Band-gap scaling of breakdown voltage: two derivations and a 4H/6H silicon carbide model

1. The result and its conventions

A reverse-biased p-n junction breaks down by avalanche when impact ionisation sustains a current without any supply of carriers. Let αn be the number of electron-hole pairs that one electron creates per unit path, and αp the same number for a hole. Take αn as a power of the field magnitude F:

αn = A F^m, with m > 1.

Let the prefactor depend on the band gap Eg as

A = C Eg^(−s), with s > 0,

where C, m and s are common to the materials compared. At a given field, the material with the wider gap then has the smaller ionisation coefficient.

The breakdown voltage VB is the total potential drop across the depletion region at breakdown, which is the applied reverse voltage plus the built-in potential. The elementary charge q is positive, and ε is the absolute permittivity. Two doping profiles are treated.

Abrupt one-sided junction: the lightly doped side has the uniform net doping N, and the potential drop and ionisation on the heavily doped side are left out.

Linearly graded junction: the magnitude of the net doping at distance x from the junction is a|x|, with opposite signs on the two sides.

The result to be derived is

(R1) abrupt: VB ∝ Eg^(2s/(m+1)) (ε/N)^((m−1)/(m+1))

(R2) graded: VB ∝ Eg^(3s/(2m+1)) (ε/a)^((m−1)/(2m+1))

2. The breakdown condition

Both derivations start from carrier continuity. Let ξ be the position along the electrons' direction of travel, from 0 to L across the depletion region. Electrons move towards larger ξ and holes towards smaller ξ. Let jn and jp be the magnitudes of the two current densities. Their sum j is independent of ξ in the steady state. Each pair created adds to the electron current downstream:

djn/dξ = αn jn + αp jp.

At breakdown a non-zero j persists although no carriers enter from either end and no other generation acts. Hence jn = 0 at ξ = 0 and jp = 0 at ξ = L. With y = jn/j, these conditions read y = 0 at the start and y = 1 at the end.

Let αp = k αn with a constant ratio k > 0, and use the accumulated ionisation t, defined by dt = αn dξ and t = 0 at ξ = 0, as the variable. Since jp/j = 1 − y,

dy/dt = y + k(1 − y) = (1 − k) y + k.

For k ≠ 1 the solution that vanishes at t = 0 is

y = [k/(1 − k)] [exp((1 − k)t) − 1].

Setting y = 1 gives exp((1 − k)t) = 1/k. The breakdown condition is therefore

(B) ∫ αn dξ = Λ, with Λ = ln(1/k)/(1 − k).

For k = 1 the equation reduces to dy/dt = 1, so y = t and Λ = 1. This agrees with the limit of the general expression as k → 1.

3. First derivation: solve for the field and integrate

This route finds the field profile, evaluates the ionisation integral and solves for the depletion width. It takes equal coefficients, k = 1, so the integral in (B) equals 1.

Abrupt junction

Place the junction at x = 0 and the depletion edge at x = W on the lightly doped side. With K = qN/ε, Poisson's equation for the field magnitude is dF/dx = −K. The field vanishes at the edge, so

F(x) = K(W − x).

The potential drop is the area under this triangle:

V = ∫ F dx = K W²/2.

The ionisation integral is

∫ A F^m dx = A K^m ∫ (W − x)^m dx = A K^m W^(m+1)/(m + 1),

with both integrals taken from 0 to W. Setting it to 1 gives the width at breakdown:

W = [(m + 1)/(A K^m)]^(1/(m+1)).

Insert this width into V = K W²/2. The power of K is 1 − 2m/(m + 1) = −(m − 1)/(m + 1), so

(1) VB = (1/2) [(m + 1)/A]^(2/(m+1)) (ε/(qN))^((m−1)/(m+1)).

Since A ∝ Eg^(−s), the factor A^(−2/(m+1)) supplies Eg^(2s/(m+1)). This is (R1), together with its prefactor.

Linearly graded junction

Place the junction at x = 0 and the depletion edges at x = −w and x = w. With G = qa/ε, Poisson's equation is dF/dx = −G x. The field that vanishes at both edges is

F(x) = (G/2)(w² − x²).

Its integral from −w to w is the potential drop

V = (2/3) G w³.

For the ionisation integral, substitute x = w v and define

I(m) = ∫ (1 − v²)^m dv from 0 to 1 = √π Γ(m + 1)/(2 Γ(m + 3/2)).

The two halves of the junction contribute equally, so

∫ A F^m dx = 2 I(m) A (G/2)^m w^(2m+1).

Setting this to 1 gives

w = [2 I(m) A (G/2)^m]^(−1/(2m+1)).

In V = (2/3) G w³ the power of G is 1 − 3m/(2m + 1) = −(m − 1)/(2m + 1). Therefore

(2) VB = (2/3) [2^(1−m) I(m) A]^(−3/(2m+1)) (ε/(qa))^((m−1)/(2m+1)).

The factor A^(−3/(2m+1)) supplies Eg^(3s/(2m+1)), which is (R2).

4. Second derivation: map one diode onto another

This route evaluates no ionisation integral and solves for no field profile. It takes one diode at breakdown and stretches its field and length scales until it describes another diode at breakdown. The ratio k may differ from 1, provided that both diodes share it.

Construction of the second diode

Both profiles are covered by one form of Poisson's equation on the side x > 0:

dF/dx = −Kp x^(p−1), with F = 0 at x = W.

The abrupt junction has p = 1 and K1 = qN/ε. The graded junction has p = 2 and K2 = qa/ε, and its other half is the mirror image. In the rest of this section a prime marks the second diode. Its constants are

A′ = ρ A and Kp′ = κ Kp.

Suppose that the first diode is at breakdown with the field F(x) and width W. For positive scale factors β and λ, define a trial field for the second diode:

F′(x) = β F(x/λ), for 0 < x < λW.

It vanishes at x = λW, as a depletion edge requires. Its slope is

dF′/dx = (β/λ)(−Kp)(x/λ)^(p−1) = −(β/λ^p) Kp x^(p−1).

This is Poisson's equation for the second diode if

(3) β = κ λ^p.

The ionisation integral of the trial field is

∫ A′ F′^m dx = ρ β^m λ ∫ A F^m dx.

The first diode satisfies (B), and Λ is the same for both because k is the same. The second diode therefore satisfies (B) if

(4) ρ β^m λ = 1.

Solution for the scale factors

Insert (3) into (4):

ρ κ^m λ^(pm+1) = 1, so λ = (ρ κ^m)^(−1/(pm+1)).

The voltage is field times length, so it scales as VB′/VB = βλ = κ λ^(p+1). Collecting powers,

(5) VB′/VB = ρ^(−(p+1)/(pm+1)) κ^(−(m−1)/(pm+1)).

The power of κ follows from 1 − m(p + 1)/(pm + 1) = −(m − 1)/(pm + 1).

Why the constructed state gives the breakdown voltage

A diode could have more than one state that satisfies (B), so uniqueness needs an argument. The field at a fixed x equals the charge per area between x and the depletion edge, divided by ε. Widening the depletion region adds charge of the same sign there and raises the field. Both the voltage and the ionisation integral therefore increase strictly with W. Each diode has one width that satisfies (B), and the mapping has found it.

Reading off the result

For materials that share C and s, ρ = (Eg′/Eg)^(−s). With p = 1, κ is the ratio of the values of N/ε, and (5) becomes

VB ∝ Eg^(2s/(m+1)) (N/ε)^(−(m−1)/(m+1)),

which is (R1). With p = 2, κ is the ratio of the values of a/ε, and (5) becomes

VB ∝ Eg^(3s/(2m+1)) (a/ε)^(−(m−1)/(2m+1)),

which is (R2). The two routes agree in all exponents.

5. What each route assumes

Both routes assume the following.

• The coefficients depend on the local field through a power law with the same m in all materials compared.
• The gap enters through A = C Eg^(−s), with common C and s.
• The junction is planar and uniform, and the depletion region contains the fixed charge of fully ionised dopants and no mobile charge.
• The semiconductor extends beyond the depletion edge, so the field reaches zero inside the doped layer.
• Avalanche multiplication is the breakdown mechanism, and other carrier generation is left out.

The first route also assumes k = 1 and the explicit field shapes of section 3. In return it gives the prefactors in (1) and (2).

The second route assumes that k is constant and shared, but it may have any positive value. It also requires the charge profiles of the two diodes to have the same power p. It gives ratios of voltages, and a reference diode must supply the absolute scale.

6. The Sze-Gibbons exponents

The Sze-Gibbons laws are

abrupt: VB = 60 V × (Eg/1.1 eV)^(3/2) × (N/10¹⁶ cm⁻³)^(−3/4)

graded: VB = 60 V × (Eg/1.1 eV)^(6/5) × (a/3 × 10²⁰ cm⁻⁴)^(−2/5)

The abrupt law fixes both parameters of the power-law model. The doping exponent requires (m − 1)/(m + 1) = 3/4, so m = 7. The gap exponent then requires 2s/8 = 3/2, so s = 6.

The graded law now tests the model without further freedom. With m = 7 and s = 6, the gap exponent is 3s/(2m + 1) = 18/15 = 6/5. The gradient exponent is −(m − 1)/(2m + 1) = −6/15 = −2/5. Both match.

Eg varies from 1.1 eV to three times that value in the figure, which shows the two Sze-Gibbons laws at the fixed values N = 10¹⁶ cm⁻³ and a = 3 × 10²⁰ cm⁻⁴. Both curves start at 60 V, but the abrupt one rises faster and ends at 312 V, against 224 V for the graded one.

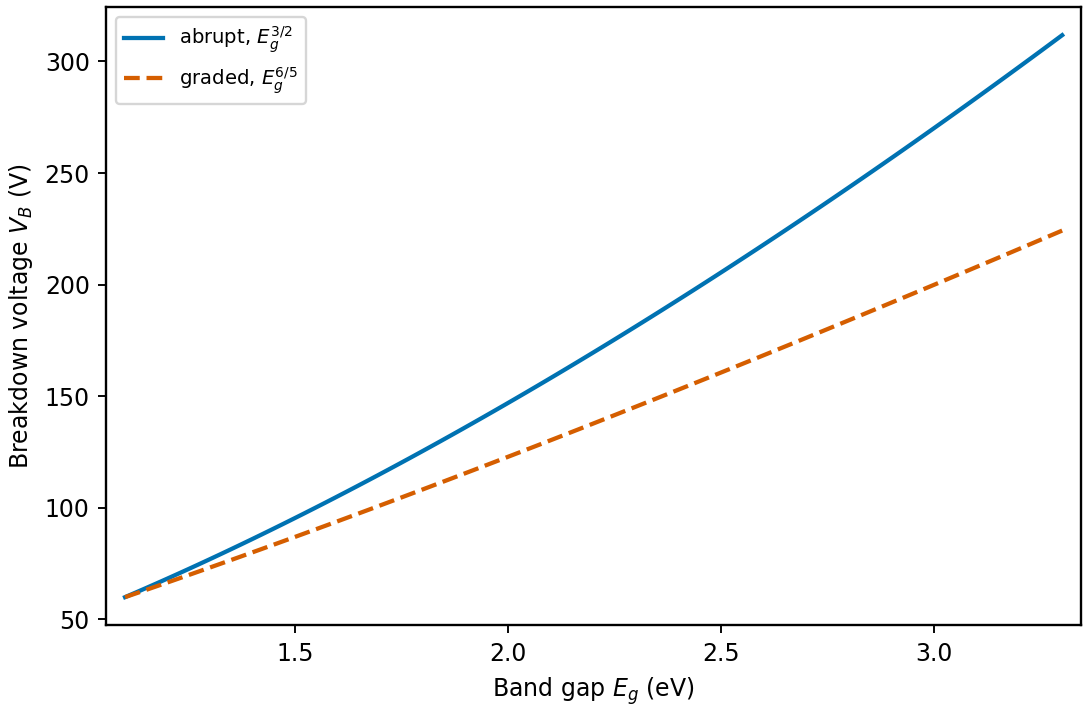

The voltage prefactors can be tested too. Take a model semiconductor with the gap 1.1 eV and an assumed relative permittivity of 12. Let its abrupt junction with N = 10¹⁶ cm⁻³ break down at 60 V. From the abrupt case of section 3, the peak field and width are

F1 = √(2qN VB/ε) = 425 kV/cm and W1 = 2VB/F1 = 2.82 µm.

The ionisation integral is αn(F1) W1/8 = 1, so the coefficient is αn = (8/W1)(F/F1)^7.

In a graded junction of the same material, write the peak field as u F1. Its half-width is then w2 √u, with w2 = √(2F1/G). The breakdown condition for the graded case of section 3 becomes

(16 I(7) w2/W1) u^(15/2) = 1,

and the voltage is VB = (4/3) F1 w2 u^(3/2). For a = 3 × 10²⁰ cm⁻⁴ this gives u = 0.886 and VB = 64.9 V. The graded law gives 60 V at the same point. With one coefficient and this assumed permittivity, the model thus reproduces all four exponents, while the second prefactor differs by less than a tenth.

7. A 4H/6H silicon carbide model

The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated). For the 6H member of the pair, take a model crystal with an assumed gap of 3.0 eV. Both members are assigned m = 7, s = 6, the same C and an assumed relative permittivity of 10. The comparison below belongs to this model pair.

Let g be the 6H gap divided by the 4H gap, so g = 0.9202.

Same doping

Let the 4H model diode be abrupt, with an assumed doping of 10¹⁶ cm⁻³ and an assumed breakdown voltage of 1200 V. Its peak field at breakdown is 2.08 MV/cm, and its depletion width is 11.5 µm.

At the same doping, (R1) gives the 6H model diode

VB(6H) = g^(3/2) VB(4H) = 1060 V.

The peak field is proportional to √VB at fixed N and ε, so it scales as g^(3/4). It becomes 1.96 MV/cm.

For two graded junctions with the same gradient, the voltage ratio is g^(6/5) = 0.905. The corresponding abrupt ratio is g^(3/2) = 0.883. The graded junction is less sensitive to the gap because its exponent is smaller.

Same breakdown voltage

A designer may instead hold VB fixed and adjust the doping. Setting Eg^(2s/(m+1)) N^(−(m−1)/(m+1)) constant in (R1) gives

N ∝ Eg^(2s/(m−1)), which is N ∝ Eg² for m = 7 and s = 6.

The width is W = √(2ε VB/(qN)), so at fixed VB it varies as 1/Eg. The 6H model diode reaches 1200 V with

N = 8.47 × 10¹⁵ cm⁻³ and W = 12.5 µm.

If the doped layer is as thick as this depletion width, its resistance times area is W/(q b N), where b is the majority-carrier mobility. At equal b and VB it varies as Eg^(−3). The 6H model layer then has 1.28 times the resistance of the 4H model layer. This factor combines the lower doping with the greater thickness.

8. Problems with solutions

Problem 1. Two model semiconductors have the gaps 2.0 eV and 3.0 eV. Abrupt junctions with equal doping and permittivity break down at 400 V and 700 V. Find s for m = 7.

Solution. From (R1), the voltage ratio is the gap ratio to the power 2s/8. Hence s = 4 ln(Vb/Va)/ln(Eb/Ea), where a and b mark the first and second semiconductor. The result is s = 5.52.

Problem 2. The net doping on each side of a junction grows as the square of the distance. Find the gap exponent for m = 7 and s = 6.

Solution. A charge density proportional to x² means p = 3. Equation (5) gives the gap exponent s(p + 1)/(pm + 1) = 24/22 = 12/11. It is smaller than the graded value 6/5, which in turn is smaller than the abrupt value 3/2.

Problem 3. In an abrupt junction with m = 7, the hole coefficient is 0.1 times the electron coefficient. By what factor does VB exceed its value for equal coefficients with the same αn?

Solution. Condition (B) gives Λ = 2.56. With Λ in place of 1 on the right-hand side in the abrupt case of section 3, W^(m+1) is multiplied by Λ. Since V ∝ W², the voltage is multiplied by Λ^(2/(m+1)) = Λ^(1/4) = 1.26. If two materials share k, this factor cancels from their voltage ratio, as the second derivation requires.